Dear colleague,

The singular part of the density of states at a saddle point follows from counting states inside a small cell around that point. In three dimensions the count gives a square-root edge on one side of the saddle energy, and in two dimensions it gives a logarithm on both sides. The same count covers interband edges at L in an fcc wiring metal, which is the case worked out at the end.

## Premises

1. The electrons are independent and the crystal is large and periodic. Per spin and unit volume, the density of states in $\mathbf k$ space is $1/(2\pi)^3$. In two dimensions it is $1/(2\pi)^2$ per unit area.
2. The energy $E(\mathbf k)$ has a critical point at $\mathbf k_0$, with $E(\mathbf k_0)=E_0$ and $\nabla E=0$. Its matrix of second derivatives is symmetric, so a rotation of axes diagonalises it without changing volumes. I write the eigenvalues as $\hbar^2/m_i$, all finite and non-zero. An $M_j$ point in three dimensions has $j$ negative masses.
3. Inside a cell around $\mathbf k_0$, specified below, $E$ is quadratic. At energies near $E_0$ the band is smooth, and it has no critical point of energy $E_0$ outside the cell. If several saddles share $E_0$, each has its own cell, the cells do not overlap, and their contributions add.

Let $N(E)$ be the number of states below $E$, per spin and unit volume (or area). The density of states is $g(E)=dN/dE$.

## Three dimensions: the M1 point

Take $m_1,m_2>0$ and $m_3<0$, and measure $\mathbf k$ from $\mathbf k_0$. The scaled coordinates $q_i=\hbar k_i/\sqrt{2|m_i|}$ turn the dispersion into

$$\varepsilon\equiv E-E_0=q_\perp^2-q_3^2,\qquad q_\perp^2=q_1^2+q_2^2 .$$

The volume element becomes

$$d^3k=\frac{2\sqrt{2m_1m_2|m_3|}}{\hbar^3}\,d^3q .$$

Let the cell be the cylinder $|q_3|<Q$, $q_\perp^2<2Q^2$, and let $|\varepsilon|<Q^2$. Here $Q^2$ is an energy.

**The part outside the cell is smooth.** On the side wall the energy is $\varepsilon=2Q^2-q_3^2\ge Q^2$, so the surface of constant energy does not reach it. On the end caps $\varepsilon=q_\perp^2-Q^2$. The in-plane gradient of this function vanishes at $q_\perp=0$ alone, where $\varepsilon=-Q^2$, which is outside the range considered. The surface therefore crosses the caps at a non-zero angle. Outside the cell $\nabla E\neq0$ on the surface $E=E_0$, and hence also on the surfaces of sufficiently close energy. By the implicit function theorem the outer surface and its rim move smoothly with $E$. The outer contribution,

$$g_{\rm out}(E)=\frac{1}{(2\pi)^3}\int_{\rm out}\frac{dS}{|\nabla E|},$$

is then a smooth function near $E_0$.

**The part inside the cell.** States below $E$ satisfy $q_\perp^2<\varepsilon+q_3^2$. At fixed $q_3$ this is a disc of area $\pi(\varepsilon+q_3^2)$ if the bracket is positive, and empty otherwise. Since $\varepsilon+q_3^2<2Q^2$, the disc fits in the cell.

For $\varepsilon>0$ every $q_3$ contributes, and the occupied volume $v$ obeys

$$v=2\pi\int_0^Q(\varepsilon+q_3^2)\,dq_3,\qquad \frac{dv}{d\varepsilon}=2\pi Q .$$

For $\varepsilon<0$ the discs exist for $|q_3|>\sqrt{-\varepsilon}$:

$$v=2\pi\int_{\sqrt{-\varepsilon}}^{Q}(\varepsilon+q_3^2)\,dq_3,\qquad \frac{dv}{d\varepsilon}=2\pi\left(Q-\sqrt{-\varepsilon}\right).$$

The moving lower limit adds nothing to the derivative, because the integrand vanishes there.

Multiplying $dv/d\varepsilon$ by the volume factor and by $1/(2\pi)^3$ gives the cell contribution

$$g_{\rm cell}=A_3\times\begin{cases}Q, & E>E_0\\ Q-\sqrt{E_0-E}, & E<E_0\end{cases}\qquad A_3=\frac{\sqrt{2m_1m_2|m_3|}}{2\pi^2\hbar^3}.$$

Now add $g_{\rm out}$ and set $C=A_3Q+g_{\rm out}(E_0)=g(E_0)$. As $E\to E_0$ from below,

$$\boxed{\,g(E)=C-\frac{\sqrt{2m_1m_2|m_3|}}{2\pi^2\hbar^3}\sqrt{E_0-E}+O(E_0-E)\,}$$

Above $E_0$, $g(E)=A_3Q+g_{\rm out}(E)$ is smooth and starts from the same value $C$. The density of states is thus continuous. Its slope diverges as $E_0$ is approached from below and stays finite from above.

## The M2 point

Let $m_1,m_2<0$ and $m_3>0$. The function $-E(\mathbf k)$ then has an M1 point at energy $-E_0$, with the same mass magnitudes. Reversing the sign of the energy leaves the number of states in an interval unchanged, so the result is mirrored. For $E>E_0$,

$$g(E)=C-\frac{\sqrt{2|m_1m_2|m_3}}{2\pi^2\hbar^3}\sqrt{E-E_0}+O(E-E_0),$$

and $g$ is smooth below $E_0$.

## Two dimensions

Take $m_1>0$ and $m_2<0$. The same scaling gives

$$\varepsilon=q_1^2-q_2^2,\qquad d^2k=\frac{2\sqrt{m_1|m_2|}}{\hbar^2}\,d^2q .$$

The cell is $|q_1|<\sqrt2\,Q$, $|q_2|<Q$, again with $|\varepsilon|<Q^2$. On the walls $|q_1|=\sqrt2\,Q$ the energy is at least $Q^2$. On the walls $|q_2|=Q$ it is $q_1^2-Q^2$, which is stationary at $\varepsilon=-Q^2$ alone. The outer part is therefore smooth, as before.

At fixed $q_2$ the states below $E$ fill a length $2\sqrt{\varepsilon+q_2^2}$ where the root is real. For $\varepsilon>0$ the filled area $a$ has the derivative

$$\frac{da}{d\varepsilon}=\int_{-Q}^{Q}\frac{dq_2}{\sqrt{\varepsilon+q_2^2}}=2\,\mathrm{arsinh}\frac{Q}{\sqrt{\varepsilon}} .$$

For $\varepsilon=-b<0$ I integrate first, which avoids a singular integrand at the moving limit:

$$a=4\int_{\sqrt b}^{Q}\sqrt{q_2^2-b}\,dq_2=2\left[Q\sqrt{Q^2-b}-b\,\mathrm{arcosh}\frac{Q}{\sqrt b}\right].$$

In $da/d\varepsilon=-da/db$ the algebraic terms cancel, and

$$\frac{da}{d\varepsilon}=2\,\mathrm{arcosh}\frac{Q}{\sqrt b}.$$

For large $x$, both $\mathrm{arsinh}\,x=\ln(x+\sqrt{x^2+1})$ and $\mathrm{arcosh}\,x=\ln(x+\sqrt{x^2-1})$ equal $\ln 2x+O(x^{-2})$. On either side of the saddle, therefore,

$$\frac{da}{d\varepsilon}=\ln\frac{4Q^2}{|\varepsilon|}+O\!\left(\frac{|\varepsilon|}{Q^2}\right).$$

The exact cell derivatives above and below the saddle are compared here with their common logarithm, as functions of $|\varepsilon|/Q^2$, which leaves no other parameter to fix. The logarithm runs between the two exact curves, and all three merge as the saddle is approached. Towards the edge of the permitted energy range they separate, and the derivative below the saddle departs furthest from the logarithm.

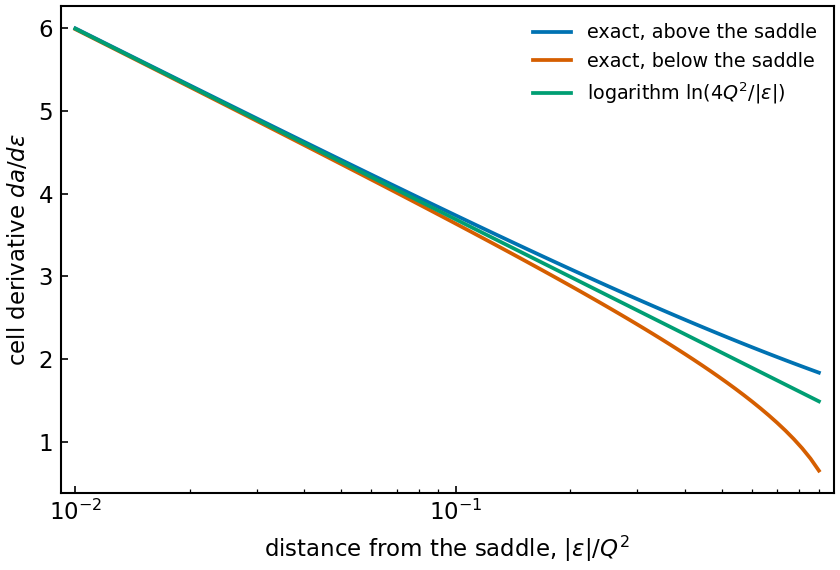

The prefactor is $A_2=\sqrt{m_1|m_2|}/(2\pi^2\hbar^2)$. The outer part at $E_0$ goes into the cutoff $E_c=4Q^2\exp[g_{\rm out}(E_0)/A_2]$. With corrections that vanish as $E\to E_0$,

$$\boxed{\,g(E)\simeq\frac{\sqrt{m_1|m_2|}}{2\pi^2\hbar^2}\,\ln\frac{E_c}{|E-E_0|}\,}$$

## An interband edge at L in a model fcc wiring metal

The derivation used only the properties of the function $E(\mathbf k)$ listed in premises 2 and 3. It therefore also applies, where these hold, to the difference $D(\mathbf k)=E_u(\mathbf k)-E_l(\mathbf k)$ between an upper and a lower band. The result is then the joint density $J$ of vertical, spin-conserving pairs, counted irrespective of occupation.

Let both bands be non-degenerate at L apart from spin, in a crystal with inversion symmetry. Since $2\mathbf k_L$ is a reciprocal lattice vector,

$$E_n(\mathbf k_L+\boldsymbol\kappa)=E_n(-\mathbf k_L-\boldsymbol\kappa)=E_n(\mathbf k_L-\boldsymbol\kappa).$$

Linear terms vanish, and L is a critical point of each band and of $D$. The threefold axis through L makes the two transverse masses equal. The eight hexagonal faces of the zone carry the L points at their centres, and opposite centres are equivalent, which leaves four distinct points.

The masses are assumed parameters of the model, in units of the free-electron mass:

| Band | transverse | longitudinal |
|---|---|---|
| upper | 0.8 | 0.6 |
| lower | 0.4 | −0.3 |

Curvatures subtract, so the reduced masses of $D$ follow from

$$\frac1{\mu_t}=\frac1{m_{t,u}}-\frac1{m_{t,l}},\qquad \frac1{\mu_l}=\frac1{m_{l,u}}+\frac1{|m_{l,l}|}.$$

They are $\mu_t=$ −0.800 and $\mu_l=$ 0.200 free-electron masses. Two negative masses and one positive mass make this an M2 edge, so the square root lies above the edge energy $E_0$.

I also assume that $D$ is quadratic in four separate cells with $Q^2=$ 0.2 eV. Four L points and two spins give eight equal contributions. At a distance $\delta=$ 0.1 eV above the edge, the cell part of $J$ has fallen by

$$\Delta J=8\,\frac{\sqrt{2\mu_t^2\mu_l}}{2\pi^2\hbar^3}\sqrt{\delta},$$

with the masses in ordinary units. This gives $\Delta J=$ 3.08 eV$^{-1}$ nm$^{-3}$. The cell part itself goes from 4.36 eV$^{-1}$ nm$^{-3}$ at the edge to 1.28 eV$^{-1}$ nm$^{-3}$ at $E_0+\delta$. These two values depend on the chosen $Q$, whereas $Q$ cancels in $\Delta J$. The model leaves the part of $J$ outside the cells unspecified.